1. Premises and conventions

I take real point charges q_j at positions x_j inside a sphere of radius a about the origin, |x_j| ≤ a, and I set A = Σ_j |q_j|. The kernel is the unscreened Coulomb kernel. In Gaussian units the potential at a point X is

Φ(X) = Σ_j q_j/|X − x_j|,

and SI values follow on multiplying each potential by 1/(4πε₀). By order p I mean that the terms of degree 0 to p inclusive are kept, and by error I mean the absolute error of the potential. I write C(N,l) for the binomial coefficient, ẑ for the unit vector along the third axis, and ⟨f⟩ for the average of f over an angle φ from 0 to 2π.

2. An integral for the kernel

For a real vector u = (u₁, u₂, u₃) I define

w(u) = u₃ + i(u₁ cos φ + u₂ sin φ),

which is linear in u. The bracket equals ρ cos(φ − φ₀), with ρ² = u₁² + u₂² and a constant φ₀. Hence |w|² = u₃² + ρ² cos²(φ − φ₀), and

|w(u)| ≤ |u|.   (1)

The shift φ₀ drops out of an average over a full period. For α > 0 I have

1/(α − iρ cos φ) = (α + iρ cos φ)/(α² + ρ² cos²φ).

The imaginary part changes sign under φ → φ + π and averages to zero. In the real part I substitute t = tan φ on a quarter period:

⟨1/(α − iρ cos φ)⟩ = (2/π) ∫₀^∞ α dt/(α² + ρ² + α²t²) = 1/√(α² + ρ²).

For a length D > |u| I may put α = D − u₃, which is positive. The right side is then 1/|Dẑ − u|, so

1/|Dẑ − u| = ⟨1/(D − w(u))⟩ = Σ_{N≥0} ⟨w(u)^N⟩/D^(N+1).   (2)

By (1) the geometric series converges uniformly in φ, which justifies averaging it term by term.

3. Error of a single multipole expansion

I lay the axis through the field point, X = rẑ with r > a, and apply (2) to each charge. Laplace's integral for the Legendre polynomials reads ⟨w(x)^l⟩ = |x|^l P_l(cos γ), where γ is the angle between x and the axis. This gives the multipole expansion

Φ = Σ_{l≥0} M_l/r^(l+1),   M_l = Σ_j q_j ⟨w(x_j)^l⟩ = Σ_j q_j |x_j|^l P_l(cos γ_j).   (3)

Since ∇w·∇w = 1 − cos²φ − sin²φ = 0, each w(x)^l is a harmonic polynomial in x, whatever the direction of the axis. The homogeneous harmonic polynomials of degree l form a space of dimension 2l + 1. Through order p the charges therefore enter by (p + 1)² moments, which serve for all field points.

From (1), |M_l| ≤ A a^l. The terms omitted at order p then sum to an error

E_p ≤ (A/r) Σ_{l>p} (a/r)^l = [A/(r − a)] (a/r)^(p+1).   (4)

For a single charge at aẑ every P_l equals 1 and all omitted terms have the same sign, so (4) is an equality. No smaller bound can be stated in terms of A, a, r and p.

4. Error when the field point is expanded as well

To serve a whole target region with one polynomial, I expand about a second centre Rẑ. The field point is X = Rẑ + y with |y| ≤ b, and I require R > a + b. In (2) I put D = R and u = x − y. Linearity gives w(u) = w(x) − w(y), and the binomial theorem yields

1/|Rẑ + y − x| = Σ_{l≥0} Σ_{m≥0} T_lm,
T_lm = C(l+m,l) ⟨w(x)^l [−w(y)]^m⟩/R^(l+m+1).   (5)

By (1),

|T_lm| ≤ C(l+m,l) a^l b^m/R^(l+m+1).   (6)

These majorants add up to Σ_N (a + b)^N/R^(N+1) = 1/(R − a − b). The double series thus converges absolutely, and I may reorder it.

The term T_lm has degree l in x and degree m in y. Keeping l ≤ p is the multipole truncation of section 3, and keeping m ≤ p replaces each retained multipole field by its Taylor polynomial of degree p about the target centre. I call this double truncation the two-centre expansion of order p.

Every omitted term has l > p or m > p. For the first set I sum (6) over all m, using Σ_m C(l+m,l) t^m = (1 − t)^(−l−1), which is the l-th derivative of the geometric series divided by l!. With t = b/R,

Σ_{m≥0} C(l+m,l) a^l b^m/R^(l+m+1) = a^l/(R − b)^(l+1).

The remaining sum is geometric:

Σ_{l>p} a^l/(R − b)^(l+1) = [a/(R − b)]^(p+1)/(R − a − b).

The set m > p gives the same expression with a and b exchanged. Adding the two counts the terms with both indices above p twice, which preserves the inequality. After summing over the charges I obtain

E_p ≤ [A/(R − a − b)] ( [a/(R − b)]^(p+1) + [b/(R − a)]^(p+1) ).   (7)

To see how sharp this is, I take one charge at x = aẑ and the field point at y = −bẑ. Then w(x) = a and −w(y) = b, so each T_lm is positive and equals its majorant. The error is at least the larger of the two tails, and hence at least half of (7). For spheres, the larger of the two ratios in (7) is therefore the worst-case convergence ratio.

5. Cubic boxes

I divide space into cubes of side s and expand about their centres. With n buffer boxes, a pair of boxes is treated by expansion if their integer grid indices differ by at least n + 1 along some axis; all other pairs are summed directly. The expanded pairs then have R ≥ (n + 1)s.

Each cube lies in a sphere of radius a = b = √3 s/2. The condition R > a + b becomes n + 1 > √3, which holds for n ≥ 1. The right side of (7) decreases with R, so the closest pair, R = (n + 1)s, bounds all the others. Both ratios in (7) then equal

θ_n = (√3/2)/(n + 1 − √3/2) = √3/(2n + 2 − √3),   (8)

and the error obeys

E_p ≤ (A/s) · 2θ_n^(p+1)/(n + 1 − √3).   (9)

For one and for two buffer boxes,

θ₁ = √3/(4 − √3) = 0.764,   θ₂ = √3/(6 − √3) = 0.406.

These are the worst ratios for the enclosing spheres, and so they are guaranteed ratios for the cubes inside them. They belong to the two-centre expansion. If I instead evaluate the multipole series directly at each field point, the nearest point of a far box has r = (n + 1/2)s, and (4) applies with a/r ≤ √3/(2n + 1). That ratio is 0.577 for one buffer box and 0.346 for two.

6. The order needed for a given tolerance

I demand E_p ≤ εA/s with a small dimensionless ε. Taking logarithms in (9), I find that it suffices to choose

p + 1 ≥ ln( 2/[(n + 1 − √3)ε] )/ln(1/θ_n).   (10)

Each further factor of ten in accuracy raises the right side by ln 10/ln(1/θ_n), which is 8.54 for n = 1 and 2.55 for n = 2.

Logarithmic growth is also necessary in the worst case. I put one charge and the field point at the centres of the facing faces of the closest pair of cubes. This is the collinear arrangement of section 4 with a = b = s/2, so the error is at least [A/(ns)] (2n + 1)^(−p−1). Meeting the tolerance then requires

p + 1 ≥ ln[1/(nε)]/ln(2n + 1).

The sufficient and the necessary order are both linear in ln(1/ε). At fixed n the worst-case order therefore grows as ln(1/ε), and the number of moments per box as its square.

7. From the potential to the operator

Let Δ bound the error of Φ throughout the target sphere, and let χ and χ′ be normalised real orbitals that vanish outside it. The Cauchy–Schwarz inequality gives ∫|χχ′| ≤ 1. A matrix element of the electron's potential energy −eΦ thus errs by at most eΔ. The same holds for the expectation value in any normalised combination of such orbitals. By the min–max principle, each eigenvalue of a one-electron Hamiltonian in their span moves by at most eΔ when its other terms are held fixed.

The proofs carry over to a continuous source within radius a, with sums replaced by integrals and A the integral of the absolute charge density. A product of two normalised orbitals that vanish outside the source sphere has A ≤ e. A Coulomb or exchange integral between such a product and a product in the target sphere therefore errs by at most e times (7), taken with A = e.

8. Embedding charges around an MgO surface cluster

I model MgO(001) as an unrelaxed rock-salt array of point charges ±Ze, with an assumed Z = 2 and an assumed nearest-neighbour distance d = 0.21 nm. All numbers below belong to this model. I choose s = 3d = 0.630 nm and centre each box on an ion, so that a box holds 27 ions and has A = 54e. The cluster is one box of the top layer, with an oxygen ion at the centre of its surface plane.

I first take as source the closest far box straight below the cluster, at R = 3(n + 1)d, with ẑ the outward normal. The field point is the surface oxygen site, y = dẑ. Here w(y) = d, and (5) gives the truncated potential

Φ_p = Σ_{l≤p} Σ_{m≤p} C(l+m,l) M_l (−d)^m/R^(l+m+1).   (11)

The source box has a central charge q₀ = ±Ze, six charges −q₀ at distance d, twelve charges q₀ at √2 d and eight charges −q₀ at √3 d. Inversion symmetry removes the odd moments, and for even l equation (3) gives

M_l/(q₀d^l) = δ_l0 − [2 + 4P_l(0)] + 2^(l/2) [4P_l(0) + 8P_l(1/√2)] − 8·3^(l/2) P_l(1/√3),

where δ_l0 is the Kronecker delta. For l = 0, 2, 4, 6, 8 the values are -1, 0, 17.5, -68.25 and -46.41.

I compare (11) with the direct sum over the 27 ions. The table lists that error, the bound (7) with the occupied radii a = √3 d and b = d, and the box bound (9), all in volts.

n    p    error    bound (7)    bound (9)
1    2    0.0222    6.17    410
1    4    0.00129    0.645    239
1    8    3.38 × 10⁻⁶    0.00838    81.4
2    2    0.00419    0.753    13.0
2    4    7.82 × 10⁻⁵    0.0310    2.14
2    8    6.97 × 10⁻⁸    6.28 × 10⁻⁵    0.0581

In every row the error lies below (7), which discards the signs and directions of the charges. That bound lies in turn below (9), which admits charges and field points anywhere in the enclosing spheres.

How fast does the error fall with the order, and how closely do the bounds follow it? I plot (7) and (9) against p for the closest far box below the cluster, with Z = 2, d = 0.21 nm and one or two buffer boxes, and add the tabulated errors at the oxygen site as points. The box bound (9) falls by the factor θ₁ = 0.764 or θ₂ = 0.406 per order, the bound (7) with the occupied radii falls faster, and each error lies more than two orders of magnitude below its bound (7).

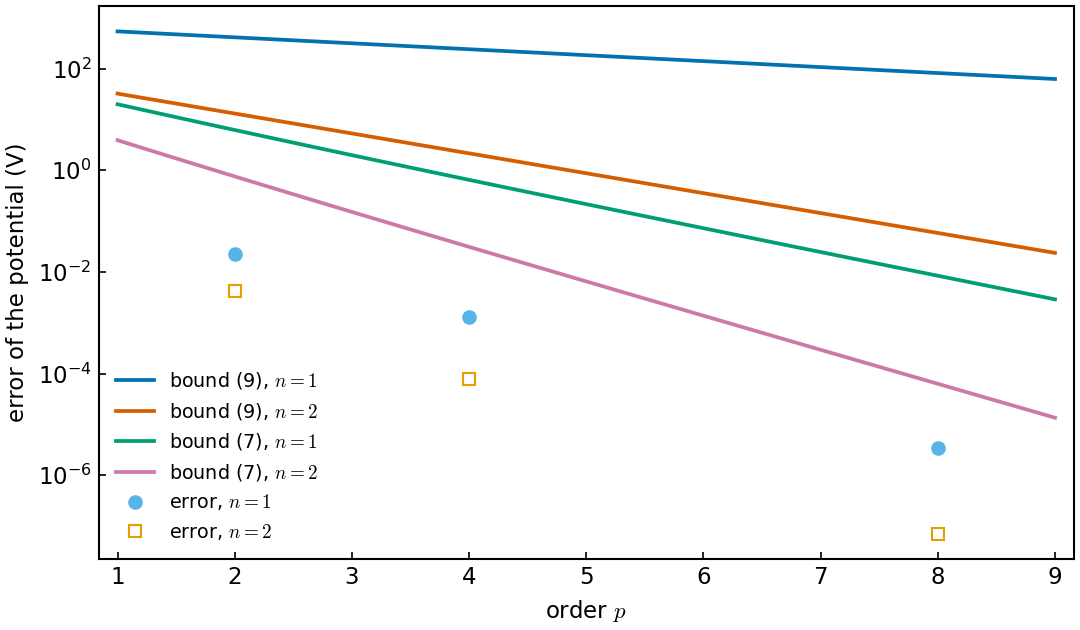

I now extend the embedding to a block of 9 × 9 boxes laterally and 5 boxes deep, with the cluster at the centre of the top layer. The near region, cluster included, contains (2n + 1)²(n + 1) boxes, which leaves 387 far boxes for n = 1 and 330 for n = 2. Each far box obeys (9), so by the triangle inequality (9) holds for their sum, with A the total absolute charge of the far boxes.

I ask for Δ = 1 mV throughout the cluster box, which in SI units means ε = 4πε₀sΔ/A. With one buffer box, (10) gives p = 73, or 5476 moments per box, and 459 embedding ions are summed directly. With two buffer boxes it gives p = 19, or 400 moments per box, and 1998 embedding ions are summed directly. By section 7, either choice keeps the truncation shift of every one-electron level, for orbitals confined to the cluster box and other terms held fixed, within 1 meV.